# Uniform Airy approximation for the surface rainbow of H₂ on LiF(001)

## Problem

A beam of H₂ molecules of mass $m$ = 2.016 amu and energy $E$ = 800 eV meets a LiF(001) surface at a grazing angle $\varphi$ = 2°, travelling along the ion rows of a ⟨110⟩ direction. LiF has the rock-salt structure with $a$ = 4.028 Å (compiled room-temperature value, listed in *Compression behavior of lithium fluoride*), so the rows repeat across the beam with period $d=a/\sqrt2$.

Treat the molecule as a structureless nonrelativistic particle, and the surface as a rigid impenetrable wall that is uniform along the rows. With $x$ across the rows and $y$ along the outward normal, the wall lies at

$$y=\zeta(x)=h f(Gx),\qquad f(u)=\cos u+\beta\cos 2u,\qquad G=\frac{2\pi}{d},$$

with the assumed parameters $h$ = 0.12 Å and $\beta$ = 0.1. Take the normal derivative of the wave function on the wall to be twice that of the incident wave (Kirchhoff approximation). The rainbow angle and the probabilities below are those of this model.

1. Find the diffraction angles and the classical rainbow angle.
2. Derive a semiclassical formula for the diffraction probabilities that stays finite where the two classical branches coalesce, and find its limits at the rainbow and far from it.
3. Evaluate it for the orders 0 to 8, and compare it with its two limits and with the Kirchhoff integral.

## Result

Let $\hbar k$ be the momentum in the $xy$ plane, and measure angles $\theta$ in that plane from the normal. Order $n$ leaves at $\sin\theta_n=nG/k$ with probability $P_n=P_{-n}$. Assign to it the angular width $\delta\theta_n=G/(k\cos\theta_n)$. The probability per radian, $S_n=P_n/\delta\theta_n$, then takes the place of the differential cross section.

Between the normal and the rainbow angle $\theta_R$, two rays per period leave in each direction. Let $s_1$ and $s_2$ be their classical probabilities per radian and $\hbar D>0$ the difference of their actions. Then

$$S_n=\pi\left[(\sqrt{s_1}+\sqrt{s_2})^2\,z^{1/2}\,\mathrm{Ai}^2(-z)+(\sqrt{s_1}-\sqrt{s_2})^2\,z^{-1/2}\,\mathrm{Ai}'^2(-z)\right],\qquad z=\left(\frac{3D}{4}\right)^{2/3},\tag{1}$$

where Ai is the Airy function and Ai′ its derivative. The premises are the model above, $0<\beta<1/4$, $\theta_R<60^\circ$ and a large value of

$$\Lambda=kh(1+\cos\theta_n).$$

Equation (1) follows from the leading order in $1/\Lambda$ of the amplitude at fixed angle.

For the given data $\theta_R$ = 31.6°. The strongest of the orders 0 to 8 is $n=6$, at 25.6°, with $P_6$ = 0.119.

## Solution

### Kinematics and the diffraction integral

The momentum along the rows is conserved. In the $xy$ plane the molecule arrives along the normal with energy $E\sin^2\varphi$ = 0.974 eV, so that $k=\sqrt{2mE}\,\sin\varphi/\hbar$ = 30.66 Å⁻¹. The period is $d$ = 2.848 Å, which gives $G$ = 2.206 Å⁻¹ and $k/G$ = 13.90.

Above the crests the wave function is

$$\psi=e^{-iky}+\sum_n R_n\,e^{i(nGx+k_ny)},$$

with $k_n=k\cos\theta_n$ for the open orders, $|n|<k/G$. The ratio of normal fluxes is $P_n=(k_n/k)|R_n|^2$. Apply Green's theorem over one period to $\psi$ and $e^{-i(nGx+k_ny)}$. The side boundaries cancel by periodicity and $\psi$ vanishes on the wall, so

$$2ik_nd\,R_n=\int_{\text{wall}}e^{-i(nGx+k_n\zeta)}\,\partial_\nu\psi\;dl,$$

where $\nu$ is the normal pointing into the vacuum and $dl$ the arc length. The Kirchhoff premise gives $\partial_\nu\psi\,dl=-2ik\,e^{-ik\zeta}dx$. With $u=Gx$ this yields $R_n=-I_n/\cos\theta_n$, where

$$I_n=\frac1{2\pi}\int_{-\pi/2}^{3\pi/2}e^{-i\Phi(u)}\,du,\qquad \Phi(u)=nu+\Lambda f(u).\tag{2}$$

Hence

$$P_n=\frac{|I_n|^2}{\cos\theta_n},\qquad S_n=\frac kG\,|I_n|^2.\tag{3}$$

Since $f$ is even, $I_{-n}=I_n$, and we take $n\ge0$ from here on.

### The two branches and the rainbow

Put $g(u)=-f'(u)=\sin u\,(1+4\beta\cos u)$, so that $\Phi'=n-\Lambda g$. Because $n/\Lambda=\tan(\theta_n/2)/(hG)$, the phase is stationary where

$$\tan\frac{\theta}{2}=hG\,g(u).\tag{4}$$

This is the law of mirror reflection at a wall of slope $-hG\,g$. The action of a ray reflected at $u$ is $-\hbar\Phi(u)$, up to a constant common to the rays of one order.

For $0<\beta<1/4$, $g$ is positive on $(0,\pi)$ and negative on the rest of the period. Its derivative $g'=8\beta\cos^2u+\cos u-4\beta$ is a quadratic in $\cos u$, positive at $u=0$ and negative at $u=\pi$. It therefore has a single zero between them, at

$$\cos u_R=\frac{\sqrt{1+128\beta^2}-1}{16\beta}.$$

The maximum $g_R=g(u_R)$ fixes the largest deflection, $\theta_R=2\arctan(hG\,g_R)$. Here $u_R$ = 1.246, $g_R$ = 1.069 and $hG$ = 0.2647, so $\theta_R$ = 31.6°.

A reflected ray rises with a slope of at least $\cot\theta_R$. For $\theta_R<60^\circ$ this exceeds the steepest slope of the wall, $\tan(\theta_R/2)$, so no ray strikes twice. The rainbow corresponds to the order $(k/G)\sin\theta_R$ = 7.28. Orders 0 to 7 thus lie on the bright side, with two real roots $u_1<u_R<u_2$ of (4), and order 8 lies on the dark side.

The incident flux is uniform in $u$, so a branch carries the probability $|du/d\theta|/2\pi$ per radian. Differentiating (4) gives $d\theta/du=hG(1+\cos\theta)\,g'$. With $\Phi''=-\Lambda g'$,

$$s_j=\frac{k}{2\pi G\Lambda\,|g'(u_j)|}=\frac{k}{2\pi G\,|\Phi''(u_j)|},\qquad D=\Phi(u_1)-\Phi(u_2).\tag{5}$$

The phase has a maximum at $u_1$ and a minimum at $u_2$, so $D>0$. Both $s_j$ diverge at the rainbow, where $g'=0$.

### Mapping the phase onto a cubic

Over the interval in (2), $\Phi$ rises, falls and rises again. Define a new variable $t$, increasing with $u$, by

$$\Phi(u)=A+\frac{t^3}{3}-zt,$$

with $u_1$ sent to $t=-\sqrt z$ and $u_2$ to $t=+\sqrt z$. At these points the right side equals $A\pm\tfrac23z^{3/2}$. Thus $A$ is the mean of the two stationary phases, and $D=\tfrac43z^{3/2}$, which is the value of $z$ in (1). By the theorem of Chester, Friedman and Ursell, the map stays analytic as the two points merge, since $\Phi$ is analytic and $\Phi'''(u_R)\neq0$.

Let $J=du/dt$. Differentiating the map twice gives $\Phi''J^2+\Phi'\,dJ/dt=2t$. At the stationary points, with (5),

$$J_j^2=\frac{2\sqrt z}{|\Phi''(u_j)|}=\frac{4\pi G}{k}\sqrt z\,s_j.\tag{6}$$

Split $J$ into the straight line through these two values and a remainder:

$$J=p+rt+(t^2-z)\rho(t),\qquad p=\frac{J_1+J_2}{2},\qquad r=\frac{J_2-J_1}{2\sqrt z}.$$

The factor $t^2-z$ is the derivative of the cubic, so integration by parts replaces the remainder by $-i\rho'(t)$. At fixed angle $\Phi$ is proportional to $\Lambda$, hence $t$ scales as $\Lambda^{1/3}$, $J$ as $\Lambda^{-1/3}$ and $\rho'$ as $\Lambda^{-4/3}$. The remainder is therefore of relative order $1/\Lambda$, and we drop it.

The end points of (2) add nothing to the asymptotic expansion: for integer $n$ both $e^{-i\Phi}$ and $\Phi'$ are periodic, so the boundary terms cancel. The integral over $t$ can then be extended to the whole line, with its ends turned slightly into the lower half plane for convergence. The integral representation of Ai and its derivative with respect to $z$ give

$$\int e^{-i(t^3/3-zt)}dt=2\pi\,\mathrm{Ai}(-z),\qquad \int t\,e^{-i(t^3/3-zt)}dt=2\pi i\,\mathrm{Ai}'(-z).$$

So $I_n=e^{-iA}\left[p\,\mathrm{Ai}(-z)+ir\,\mathrm{Ai}'(-z)\right]$. Since $A$, $p$ and $r$ are real,

$$S_n=\frac kG\left[p^2\,\mathrm{Ai}^2(-z)+r^2\,\mathrm{Ai}'^2(-z)\right].\tag{7}$$

By (6), $(k/G)p^2=\pi z^{1/2}(\sqrt{s_1}+\sqrt{s_2})^2$ and $(k/G)r^2=\pi z^{-1/2}(\sqrt{s_1}-\sqrt{s_2})^2$. This proves (1).

### The dark side

For $\theta_n>\theta_R$ the two roots become $u_\pm=\xi\pm i\eta$ with $\eta>0$. The imaginary and real parts of $g(u_+)=n/\Lambda$ read

$$\cos\xi+4\beta\cos2\xi\,\cosh\eta=0,\qquad \sin\xi\,\cosh\eta+2\beta\sin2\xi\,\cosh2\eta=\frac n\Lambda,$$

and we take the solution that tends to $\xi=u_R$ as $\eta\to0$. Now $z<0$, and the roots map to $t=\pm i\sqrt{-z}$. The same matching conditions give

$$\tfrac23(-z)^{3/2}=\operatorname{Im}\Phi(u_+),\qquad J_+^2=\frac{2i\sqrt{-z}}{\Phi''(u_+)},\qquad p=\operatorname{Re}J_+,\qquad r=\frac{\operatorname{Im}J_+}{\sqrt{-z}},$$

with $\operatorname{Re}J_+>0$. Equation (7) holds with these values.

### The two limits

**At the rainbow.** With $w=u-u_R$, and the index $R$ for values at $u_R$,

$$\Phi=\Phi_R+(n-\Lambda g_R)\,w+\tfrac16\Lambda|g_R''|\,w^3-\tfrac1{24}\Lambda g_R'''\,w^4+\dots$$

Insert $w=pt+\tfrac12rt^2+\dots$ at $z=0$ and match the terms in $t^3$ and $t^4$:

$$p_R=\left(\frac{2}{\Lambda|g_R''|}\right)^{1/3},\qquad r_R=\frac{p_R^2\,g_R'''}{6|g_R''|}.$$

Both are finite, so (7) is finite at the rainbow. The linear term gives $z\simeq p_R(\Lambda g_R-n)$ nearby. The second term of (7) is of order $r_R^2/p_R^2\propto\Lambda^{-2/3}$ relative to the first, which leaves the Airy form

$$S_n\simeq\frac kG\,p_R^2\,\mathrm{Ai}^2\big(p_R(n-\Lambda g_R)\big).\tag{8}$$

For the given wall $|g_R''|$ = 1.431.

**Far on the bright side.** For $z\gg1$, with $\tfrac23z^{3/2}=D/2$,

$$\mathrm{Ai}(-z)\simeq\frac{\sin(D/2+\pi/4)}{\sqrt\pi\,z^{1/4}},\qquad \mathrm{Ai}'(-z)\simeq-\frac{z^{1/4}}{\sqrt\pi}\cos(D/2+\pi/4).$$

The powers of $z$ cancel in (1), and two-branch interference remains:

$$S_n\simeq s_1+s_2+2\sqrt{s_1s_2}\,\sin D.\tag{9}$$

### Numbers

For order 4, $\theta_4$ = 16.73°, $\Lambda$ = 7.202 and $\delta\theta_4$ = 0.0751 rad. The roots of (4) are $u_1$ = 0.4189 and $u_2$ = 2.2881. Equation (5) gives $s_1$ = 0.260 rad⁻¹, $s_2$ = 0.432 rad⁻¹ and $D$ = 4.416, so $z$ = 2.222. The two terms of (1) are 0.0418 rad⁻¹ and 0.0217 rad⁻¹. Their sum times $\delta\theta_4$ is $P_4$ = 0.00477.

For order 8, $\Lambda$ = 6.687, $\xi$ = 1.23 and $\eta$ = 0.414. These give $z$ = −0.503, $p$ = 0.576 and $r$ = 0.0358. Equation (7) yields $S_8$ = 0.247 rad⁻¹, and $P_8$ = 0.0217.

The branch data of the bright orders are:

| $n$ | $\theta_n$ (°) | $D$ | $z$ | $s_1$ (rad⁻¹) | $s_2$ (rad⁻¹) |
|---|---|---|---|---|---|
| 0 | 0 | 14.7 | 4.96 | 0.215 | 0.501 |
| 1 | 4.13 | 11.7 | 4.26 | 0.217 | 0.490 |
| 2 | 8.27 | 9.00 | 3.57 | 0.224 | 0.465 |
| 3 | 12.5 | 6.57 | 2.89 | 0.237 | 0.441 |
| 4 | 16.7 | 4.42 | 2.22 | 0.260 | 0.432 |
| 5 | 21.1 | 2.57 | 1.55 | 0.302 | 0.446 |
| 6 | 25.6 | 1.09 | 0.876 | 0.393 | 0.516 |
| 7 | 30.2 | 0.114 | 0.194 | 0.840 | 0.945 |

The next table lists $P_n$, each order being evaluated with its own $\Lambda$. The Kirchhoff column is (3) with the integral (2) done by quadrature.

| $n$ | Kirchhoff | Uniform (1), (7) | Airy form (8) | Two branches (9) |
|---|---|---|---|---|
| 0 | 0.0897 | 0.0915 | 0.0302 | 0.0910 |
| 1 | 0.0153 | 0.0148 | 0.00450 | 0.0156 |
| 2 | 0.0702 | 0.0706 | 0.0568 | 0.0694 |
| 3 | 0.0613 | 0.0610 | 0.0249 | 0.0633 |
| 4 | 0.00495 | 0.00477 | 0.00655 | 0.00381 |
| 5 | 0.0905 | 0.0899 | 0.0769 | 0.0880 |
| 6 | 0.119 | 0.119 | 0.106 | 0.136 |
| 7 | 0.0671 | 0.0674 | 0.0656 | 0.166 |
| 8 | 0.0216 | 0.0217 | 0.0228 | no real rays |

The largest relative deviation of the uniform values from the Kirchhoff values is 3.7 %, and the uniform values for $-8\le n\le8$ sum to 0.990. The two-branch form gives more than twice the Kirchhoff value at $n=7$, next to the rainbow. The Airy form gives less than half of it at $n=0$.

The uniform curve runs close to the Kirchhoff points of all the bright orders in the figure, which shows the probability per radian for the given beam and wall, with the angle treated as continuous up to just below $\theta_R$ = 31.6°. The two-branch form (9) follows it at small angles but diverges toward the rainbow. The Airy form (8) joins it near the rainbow, but drops to zero at its minima and drifts out of step toward the normal.

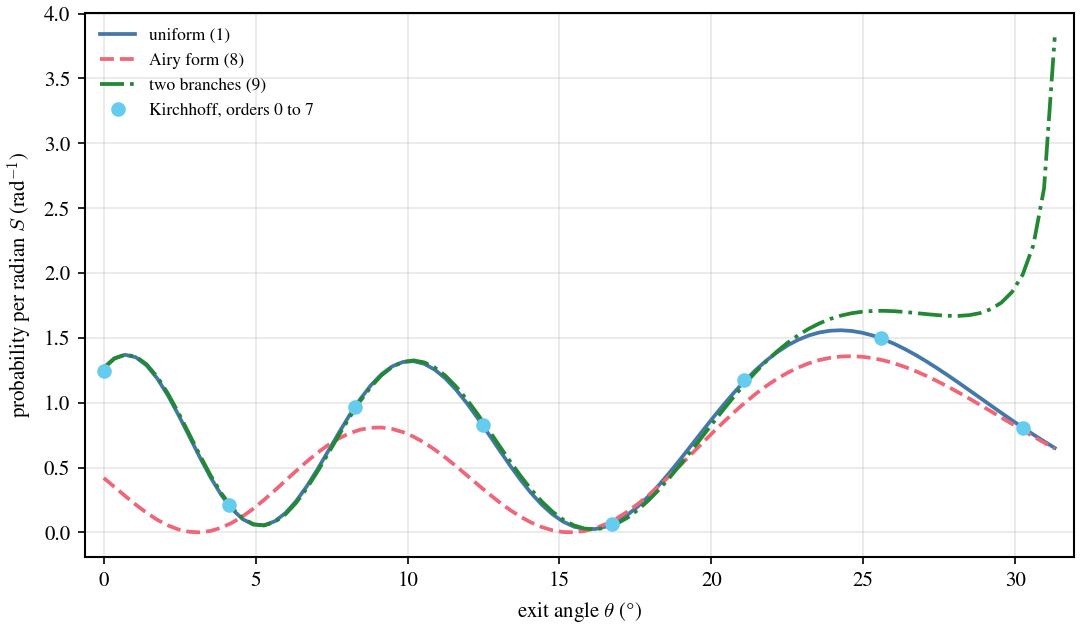

Order 4 is the weakest bright order. Its $z$ lies near the first zero of $\mathrm{Ai}(-z)$, at $z$ = 2.34, and the Ai′ term, which comes from the unequal weights of the two branches, supplies 34 % of its probability.